Appendix. Majorana number and ground-state parity of a Kitaev ring

1. Model and conventions

The ground-state fermion parity of a gapped superconducting ring is the sign of the Pfaffian of its antisymmetric Majorana matrix. Section 2 takes the Pfaffian of the Bogoliubov–de Gennes matrix instead, and is wrong. Sections 3 and 4 locate the error, Sections 5 and 6 mend it, and Section 7 gives its size.

Spinless fermions on a ring of N sites have the mean-field Hamiltonian

H = Σⱼ [−μ(cⱼ†cⱼ − 1/2) − t(cⱼ†cⱼ₊₁ + cⱼ₊₁†cⱼ) + Δ(cⱼcⱼ₊₁ + cⱼ₊₁†cⱼ†)],  (1)

with t > 0, Δ > 0 and |μ| ≠ 2t. The phase of the pair field is taken to wind once round the ring for each h/2e of enclosed flux. A gauge transformation then removes all phases from the bonds and leaves a boundary condition: the operator on site N + 1 is ηc₁, with η = +1 at flux 0 and η = −1 at flux h/2e. The worked case is a model ring with N = 10 and the assumed parameters t = 1 meV, Δ = 0.5 meV and μ = −0.5 meV.

H commutes with the parity P = Πⱼ(1 − 2cⱼ†cⱼ), which is +1 on the empty state. Write P(η) for its ground-state value. The Majorana number is defined as

M = P(+1)P(−1),  (2)

so M = −1 means that the parity switches between periodic and antiperiodic boundary conditions.

Let S be the N × N shift matrix, with Sⱼ,ⱼ₊₁ = 1, the entry η in row N and column 1, and zeros elsewhere. Matrices in block form are written row by row. With the column Ψ listing all cⱼ and then all cⱼ†, the Hamiltonian is H = (1/2)Ψ†H_BdG Ψ, where

H_BdG = [[X, D], [−D, −X]],  X = −μ·1 − t(S + Sᵀ),  D = −Δ(S − Sᵀ).  (3)

The eigenvalues of S are exp(ik), for the N momenta with exp(iNk) = η. At each momentum H_BdG reduces to the block [[ξ(k), −2iΔ sin k], [2iΔ sin k, −ξ(k)]], whose eigenvalues are ±E(k):

ξ(k) = −μ − 2t cos k,  E(k) = √(ξ(k)² + 4Δ² sin² k).  (4)

The premises on t, Δ and μ make E(k) positive at every k.

The Pfaffian of an antisymmetric matrix Y of even order is a sum over all ways of splitting the indices into pairs (j, l) with j < l. Each term is the product of the entries Yⱼₗ, times the sign of the permutation that lists the pairs one after another. For antisymmetric Y and any square Q of the same order,

(Pf Y)² = det Y,  Pf(QYQᵀ) = det Q · Pf Y.  (5)

2. The wrong attempt

The conclusion of this section is false, and its lines carry the label W. The attempt starts from the rule that the parity is the sign of the Pfaffian of the Hamiltonian matrix, and applies it to the 20 × 20 matrix already at hand:

P(η) = sgn W(η),  W(η) = "Pf H_BdG".  (W1)

The sum over pairings reads the entries above the diagonal. Let K be the antisymmetric matrix that agrees with X above the diagonal. Then

W = Pf B,  B = [[K, D], [D, −K]].  (W2)

The matrix Q = (1/√2)[[1, i], [1, −i]], in which each entry multiplies the 10 × 10 unit matrix, has det Q = (−i)¹⁰ = −1. It makes QBQᵀ block diagonal, with blocks K + iD and K − iD. These are complex conjugates, so (5) gives

W = −|Pf(K + iD)|².  (W3)

Put z = −t − iΔ. Above the diagonal, K + iD has z at the positions (j, j + 1) and ηz* at (1, 10). Two pairings contribute, (1,2)(3,4)(5,6)(7,8)(9,10) and (1,10)(2,3)(4,5)(6,7)(8,9), both with a plus sign. Hence Pf(K + iD) = z⁴(z + ηz*), and

W(+1) = −4t²(t² + Δ²)⁴,  W(−1) = −4Δ²(t² + Δ²)⁴.  (W4)

Both values are negative. The attempt therefore ends with the wrong answer

P(+1) = P(−1) = −1,  M = +1:  (W5)

an odd ground state at both fluxes, and no parity switch.

3. The symptom

The chemical potential has vanished from (W4). Let μ → −∞ at fixed t and Δ. The first term of (1) then dominates, and the ground state tends to the empty state. Since the parity takes the discrete values ±1, it equals +1 at both fluxes for sufficiently negative μ. Line (W5) calls this state odd.

A second check needs no limit. A Pfaffian squares to the determinant of its matrix, and for ten sites (4) gives

det H_BdG = Πₖ E(k)².  (6)

In the worked case W²/det H_BdG is 0.0291 at flux 0 and 0.00176 at flux h/2e, where both ratios should be 1. Moreover, as μ → −2t at flux 0, the energy E(0) and the determinant go to zero while W stays fixed. The quantity W does not register the closing of the gap.

The same error in momentum space gives the opposite false signal. The Pfaffian of a 2 × 2 antisymmetric matrix is its upper right entry. Reading that entry from the Bogoliubov–de Gennes block gives −2iΔ sin k, which vanishes at k = 0 and k = π although E(0) and E(π) are positive.

4. The faulty line

The faulty line is (W1). The matrix H_BdG in (3) is real and symmetric, and has no Pfaffian. The sum over pairings can still be evaluated on its upper triangle, but doing so discards the diagonal, which holds μ, and reverses the sign of the lower triangle. Lines (W2) to (W4) are correct algebra for the resulting matrix B, which does not represent H.

No determinant factor from (5) repairs the result. That rule concerns the congruence Y → QYQᵀ, under which a symmetric matrix stays symmetric. The passage to Majorana operators is instead a unitary similarity transformation, which, with a factor −i, turns H_BdG into the antisymmetric matrix A of (9). Replacing W by the positive square root of (6) restores the modulus but loses the sign that is sought.

5. The mended derivation: parity from the Majorana matrix

Define Hermitian operators with γⱼγₗ + γₗγⱼ = 2δⱼₗ by

γ₂ⱼ₋₁ = cⱼ + cⱼ†,  γ₂ⱼ = −i(cⱼ − cⱼ†),  (7)

and keep them in the order γ₁, γ₂, γ₃, and so on. The order is part of the convention, because exchanging two of them reverses the Pfaffian. Since iγ₂ⱼ₋₁γ₂ⱼ = 2cⱼ†cⱼ − 1,

P = Πⱼ(−iγ₂ⱼ₋₁γ₂ⱼ).  (8)

Equation (7) can be written Ψ = Vγ/√2 with V unitary. Then

H = (i/4) Σⱼₗ Aⱼₗγⱼγₗ,  A = −iV†H_BdG V.  (9)

Up to a constant, any Hermitian quadratic fermion Hamiltonian has this form with A real and antisymmetric. Suppose that det A ≠ 0. By the normal form of real antisymmetric matrices, there is a real orthogonal O for which OAOᵀ consists of diagonal blocks [[0, εₘ], [−εₘ, 0]] with all εₘ > 0. The operators γ′ = Oγ obey the same anticommutation rules, and

H = (1/2) Σₘ εₘ iγ′₂ₘ₋₁γ′₂ₘ.  (10)

The ground state has −iγ′₂ₘ₋₁γ′₂ₘ = +1 for every m. By anticommutation, the ordered product of all γ′ equals det O times the ordered product of all γ. Equation (8) thus gives P = det O in the ground state. On the other hand, (5) gives det O · Pf A = Πₘ εₘ > 0. Therefore

P = sgn Pf A.  (11)

Reversing one factor iγ′₂ₘ₋₁γ′₂ₘ in (10) costs the energy εₘ and reverses P. The lowest state of the opposite parity consequently lies above the ground state by the smallest εₘ.

For the Kitaev ring, substitution of (7) in (1) gives

H = (i/2) Σⱼₗ Cⱼₗγ₂ⱼ₋₁γ₂ₗ,  C = X − D = −μ·1 − (t − Δ)S − (t + Δ)Sᵀ.  (12)

Thus A₂ⱼ₋₁,₂ₗ = Cⱼₗ = −A₂ₗ,₂ⱼ₋₁, and the other entries vanish. The chemical potential now stands off the diagonal of A, where the Pfaffian reads it. For C = 1 the Pfaffian is 1. A general C is reached from that case by the congruence that acts as C on the odd-numbered operators and leaves the even-numbered ones alone, so

Pf A = det C.  (13)

By (9), the εₘ of this ring are the energies E(k).

6. The mended derivation: reduction to k = 0 and k = π

Consider any translation-invariant chain of N cells, with r orbitals per cell and couplings of finite range. Let a(d) be the 2r × 2r block of A that couples a cell to the cell d steps ahead, and define

A(k) = Σ a(d) exp(ikd),  (14)

with the sum over d. Reality and antisymmetry of A imply A(−k) = A(k)* = −A(k)ᵀ. Hence A(k) is anti-Hermitian, its determinant is real because its order is even, and at k = 0 and k = π it is real and antisymmetric. Assume a gap, that is, det A(k) ≠ 0 for all real k. The determinant is continuous and equals [Pf A(0)]² at k = 0, so it is positive at every k.

Now change from the cell index to real orthonormal cosine and sine waves. This orthogonal transformation acts identically on all 2r operators of a cell. Its determinant is therefore an even power of ±1, and it leaves Pf A unchanged. An allowed momentum 0 or π yields the block A(0) or A(π). An allowed pair ±k yields the block

[[Re A(k), Im A(k)], [−Im A(k), Re A(k)]],

whose determinant is [det A(k)]². Its Pfaffian and det A(k) are polynomials in the entries with the same square, so they agree up to one overall sign. The case Im A(k) = 0 shows that this sign is plus. Each pair ±k thus contributes the positive factor det A(k), and the parity is fixed by the unpaired momenta.

For even N, both 0 and π belong to the periodic ring and neither belongs to the antiperiodic ring. For odd N, the momentum 0 belongs to the periodic ring and π to the antiperiodic ring. In either case each occurs once in the product (2):

M = sgn[Pf A(0) Pf A(π)].  (15)

To relate this to the normal state, suppose that no band lies at the Fermi level at k = 0 or π, and that the bands cross the Fermi level with nonzero slope. Without pairing, A(0) and A(π) describe r levels each, of which n(0) and n(π) are filled. Equation (11) gives sgn Pf A(k) = (−1)^n(k) at these two momenta.

Call the pairing weak if, at both momenta, the norm of the pairing block is less than the distance of the nearest level from the Fermi level. By Weyl's inequality no eigenvalue then reaches zero as the pairing is switched on, and both signs persist. Each Fermi point between 0 and π changes the number of filled bands by one. With ν Fermi points in 0 < k < π, and weak pairing that opens a gap at all of them,

M = (−1)^ν.  (16)

For the Kitaev ring, (12) gives A(k) = [[0, C(k)], [−C(k)*, 0]] with C(k) = ξ(k) + 2iΔ sin k. Hence Pf A(0) = −μ − 2t, Pf A(π) = −μ + 2t and det A(k) = E(k)². For ten sites,

flux 0:  Pf A = (μ² − 4t²) Π E(k)², over k = π/5, 2π/5, 3π/5, 4π/5;  (17)

flux h/2e:  Pf A = Π E(k)², over k = π/10, 3π/10, π/2, 7π/10, 9π/10.  (18)

The mended answer is

P(+1) = sgn(μ² − 4t²),  P(−1) = +1,  M = sgn(μ² − 4t²).  (19)

The band ξ(k) has one Fermi point in 0 < k < π for |μ| < 2t and none for |μ| > 2t. Because the pairing term vanishes at 0 and π, (16) holds for this model at every Δ > 0. For μ → −∞ both parities are even, as Section 3 requires.

7. Size of the error

The table compares (W4) with (17) and (18) for the worked case, and for a second assumed chemical potential, μ = −3 meV, which lies below the band.

μ (meV) | flux | W/t¹⁰ (wrong) | Pf A/t¹⁰ | parity from W | true parity
−0.5 | 0 | −9.77 | −57.2 | odd | odd
−0.5 | h/2e | −2.44 | 58.1 | odd | even
−3 | 0 | −9.77 | 2.25 × 10⁴ | odd | even
−3 | h/2e | −2.44 | 2.26 × 10⁴ | odd | even

In the worked case there is one Fermi point, at k = 0.420π, and M = −1, whereas the attempt gave +1. At flux 0 the attempt has the right sign, with a modulus too small by a factor of 5.86. At flux h/2e it has the wrong sign, with a modulus too small by a factor of 23.8. Below the band it misses both parities, and the two errors cancel in M.

At which chemical potentials does the attempt get the sign right? The plot shows Pf A from (17) and (18) and W from (W4) against μ, for ten sites with t = 1 meV and Δ = 0.5 meV. Pf A is negative only at flux 0 and for |μ| < 2t, changing sign where the gap closes, whereas W is a negative constant at each flux: the attempt has the right sign in that one range at flux 0, and nowhere at flux h/2e.

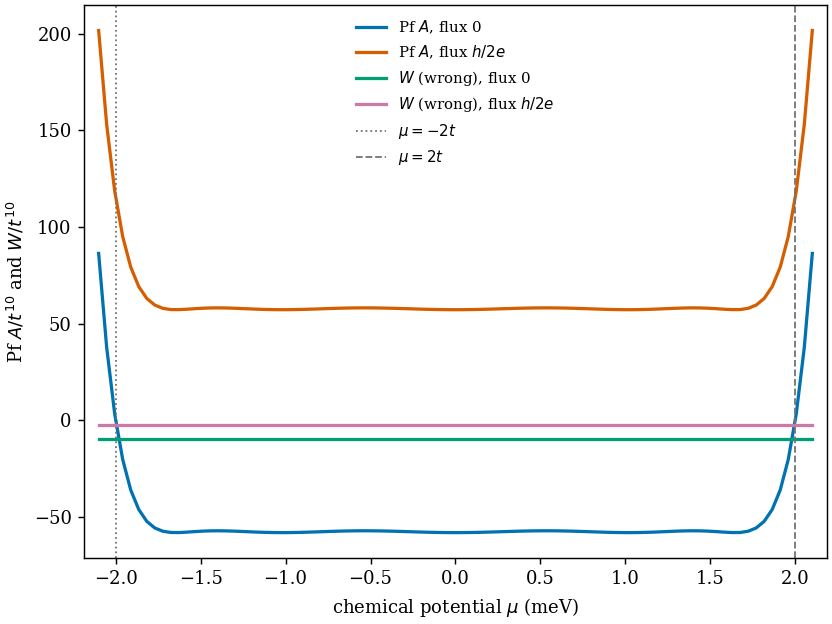

A check that uses no Pfaffian is to diagonalise (1) for a ring of four sites in its 16-dimensional Fock space, with the t, Δ and μ of the worked case. The energy of the lowest odd state minus that of the lowest even state is −1.12 meV at flux 0 and 1.16 meV at flux h/2e. The signs show the switch from odd to even given by (19), which holds for every even N.

For the ten-site ring at flux h/2e, the smallest excitation energy is E(3π/10) = 1.05 meV. The lowest state with the parity claimed in (W5) is therefore an excited state with one quasiparticle of this energy. A ring that starts in its odd ground state at flux 0, and is brought to flux h/2e by an evolution that conserves parity, ends at least 1.05 meV above its ground state.